# Polar Kerr signal of an ultrathin magnetic film: the two-mode model

## Problem

A magnetic metal film of thickness $d$ lies on a metal electrode that fills the half-space behind it. Light of vacuum wavelength $\lambda$ arrives at normal incidence from a transparent medium of index $n_0$. The film is magnetised along its normal. Its permittivities for the two circular polarisations are $\varepsilon_\pm=e\pm g$, and the electrode has the complex index $n_s$, with $n_s^2\neq n_0^2$. All relative permeabilities are 1.

1. Reduce the problem to two independent modes and find the complex Kerr angle $\Phi$ in closed form for any $d$.
2. Show that to first order in $d$
$$|\Phi|=\frac{4\pi n_0 d\,|g|}{\lambda\,|n_s^2-n_0^2|},$$
independent of $e$.
3. Find the order in $d$ at which $e$ enters.
4. Evaluate the model and compare the closed form with the first-order statement.

**Data.** The wavelength is 800 nm, the thickness is 1 nm and $n_0=$ 1. The optical constants below are assumed, so the numerical results belong to the model.

| Assumed quantity | Real part | Imaginary part |
|---|---|---|
| electrode index $n_s$ | 0.2 | 5 |
| film A, mean permittivity $e$ | −4 | 20 |
| film B, mean permittivity $e$ | 10 | 5 |
| both films, $g$ | 0.8 | 0.6 |

## Conventions

Fields vary as $e^{-i\omega t}$, and $z$ points into the stack, with the film between $z=0$ and $z=d$. The axes $x,y$ stay fixed for incident and reflected light. We write $k=2\pi/\lambda$ and $\kappa=kd$. The in-plane permittivity of the film is
$$\begin{pmatrix} e & -ig\\ ig & e\end{pmatrix}.$$

For incident light polarised along $x$, the complex Kerr angle is $\Phi=E_y/E_x$ of the reflected light. An ellipse with its major axis at angle $\theta$ to $x$ and with axis ratio $\tan\chi$ has
$$\frac{E_y}{E_x}=\frac{\sin\theta+i\cos\theta\tan\chi}{\cos\theta-i\sin\theta\tan\chi}.$$
To first order in the two angles this is $\theta+i\chi$. The real part of a small $\Phi$ is therefore the rotation, and the imaginary part is the ellipticity.

## Solution 1: two modes, closed form

The vectors $(1,\pm i)$ are eigenvectors of the permittivity matrix with eigenvalues $e\pm g$. The surrounding media are isotropic, so the two circular modes do not mix. Each obeys a scalar equation in the film,
$$E''=-k^2n_\pm^2E,\qquad n_\pm^2=e\pm g .$$

Define $Y=E'/(ikE)$. Since $E$ and $E'$ are continuous at each interface, $Y$ is continuous too. The electrode carries one wave, travelling away from the film, so $Y(d)=n_s$. The solution with this boundary value is, up to a factor,
$$E(z)=\cos[n_\pm k(z-d)]+\frac{i n_s}{n_\pm}\sin[n_\pm k(z-d)] .$$
At the front face it gives
$$Y_\pm=\frac{n_s-i n_\pm^2T_\pm}{1-i n_sT_\pm},\qquad T_\pm=\frac{\tan(n_\pm\kappa)}{n_\pm}.$$

In front of the film $E=e^{ikn_0z}+r\,e^{-ikn_0z}$. Matching $Y$ at $z=0$ yields
$$r_\pm=\frac{n_0-Y_\pm}{n_0+Y_\pm}.$$

Light polarised along $x$ is the equal sum of the two modes, because $(1,0)=\tfrac12(1,i)+\tfrac12(1,-i)$. The reflected field is then
$$E_x=\tfrac12(r_++r_-),\qquad E_y=\tfrac{i}{2}(r_+-r_-).$$
Inserting $r_\pm$ gives
$$\boxed{\;\Phi=i\,\frac{r_+-r_-}{r_++r_-}=\frac{i n_0\,(Y_--Y_+)}{n_0^2-Y_+Y_-}\;}$$
This holds for any thickness and any $g$ for which the denominators differ from zero.

## Solution 2: first order in thickness

Since $T_\pm=\kappa+O(\kappa^3)$,
$$Y_\pm=n_s-i\kappa(e\pm g-n_s^2)+\kappa^2n_s(e\pm g-n_s^2)+O(\kappa^3).$$
The difference in the numerator of $\Phi$ is
$$Y_--Y_+=2i\kappa g+O(\kappa^2).$$
The mean permittivity $e$ has cancelled. As the numerator is already of first order, the denominator is needed at order zero, where it equals $n_0^2-n_s^2$. Hence
$$\Phi_1=\frac{2\kappa n_0g}{n_s^2-n_0^2}=\frac{4\pi n_0d\,g}{\lambda\,(n_s^2-n_0^2)} .$$
Its magnitude is the stated result. No expansion in $g$ was made: at fixed $g$, the slope of $\Phi$ at $d=0$ is strictly proportional to $g$.

## Solution 3: where the mean permittivity enters

At the next order,
$$Y_--Y_+=2i\kappa g\,(1+i\kappa n_s)+O(\kappa^3),$$
$$Y_+Y_-=n_s^2-2i\kappa n_s(e-n_s^2)+O(\kappa^2).$$
Inserting both and expanding the quotient gives
$$\Phi=\Phi_1\left[1+i\kappa n_s\,\frac{2e-n_s^2-n_0^2}{n_s^2-n_0^2}+O(\kappa^2)\right].$$
The mean permittivity thus enters $\Phi$ at second order in $d$. It does so through the product $Y_+Y_-$ in the closed form, since the difference $Y_--Y_+$ is free of $e$ to this order.

## Solution 4: numbers and comparison

For the stated thickness $\kappa=$ 0.00785. The first-order formula gives the same value for films A and B:

- magnitude $|\Phi_1|=$ 6.03 × 10⁻⁴ rad;
- rotation −4.53 × 10⁻⁴ rad;
- ellipticity −3.98 × 10⁻⁴ rad.

The closed form gives $|\Phi|=$ 6.16 × 10⁻⁴ rad for film A and 6.44 × 10⁻⁴ rad for film B. For film A, the second-order formula of Solution 3 gives 6.18 × 10⁻⁴ rad. As a complex number it lies closer to the closed form than $\Phi_1$ does.

With growing thickness the closed-form magnitudes rise above the common first-order line, more strongly for film B than for film A. The plot shows $|\Phi|$ against $d$ at a wavelength of 800 nm, with $n_0$, $n_s$, $g$ and each film's $e$ held at the values given above; the points are the closed form.

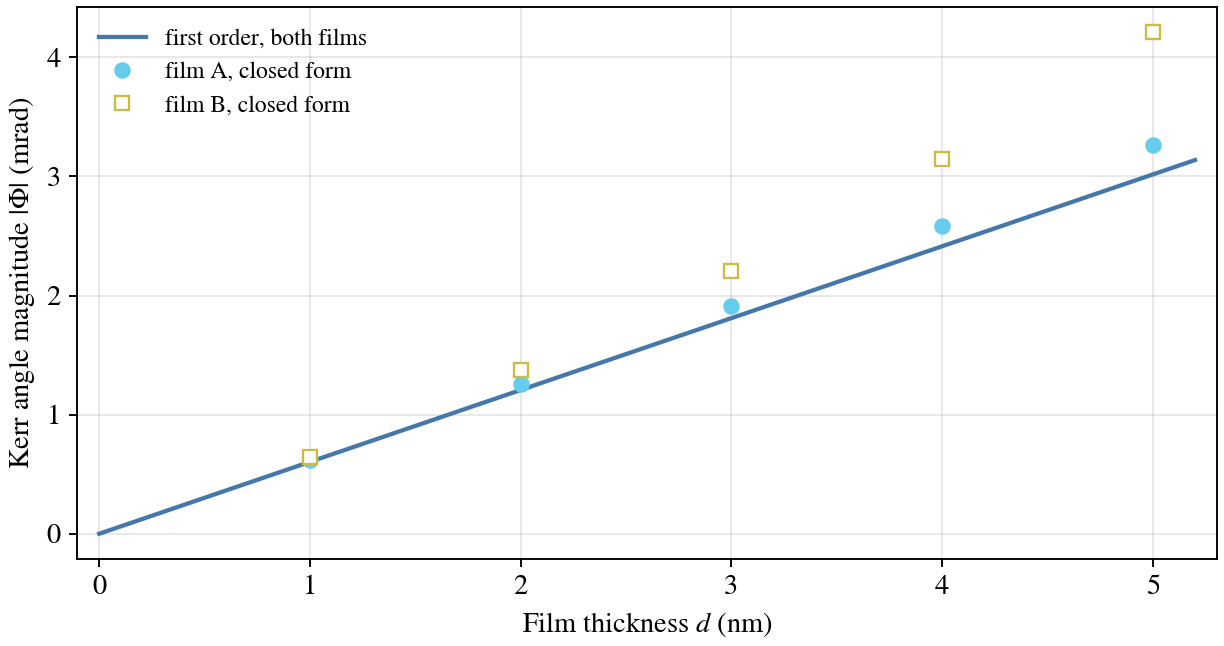

To test the slope at $d=0$, the thickness of the continuum model is reduced with all other data fixed. The table lists the complex relative deviation $|\Phi/\Phi_1-1|$, with $\Phi_1$ taken at the same thickness.

| Thickness (nm) | $\lvert\Phi_1\rvert$ (rad) | Deviation, film A (%) | Deviation, film B (%) |
|---|---|---|---|
| 1 | 6.03 × 10⁻⁴ | 6.26 | 7.00 |
| 0.100 | 6.03 × 10⁻⁵ | 0.623 | 0.677 |
| 0.0100 | 6.03 × 10⁻⁶ | 0.0622 | 0.0675 |

The deviation falls from row to row for both films, although their mean permittivities differ. This is the behaviour required by Solution 3: the relative correction starts in proportion to $d$, and $e$ sets its coefficient. In the limit $d\to0$ the two-mode model gives
$$\lim_{d\to0}\frac{|\Phi|}{d}=\frac{4\pi n_0|g|}{\lambda|n_s^2-n_0^2|},$$
in agreement with the first-order statement for every $e$.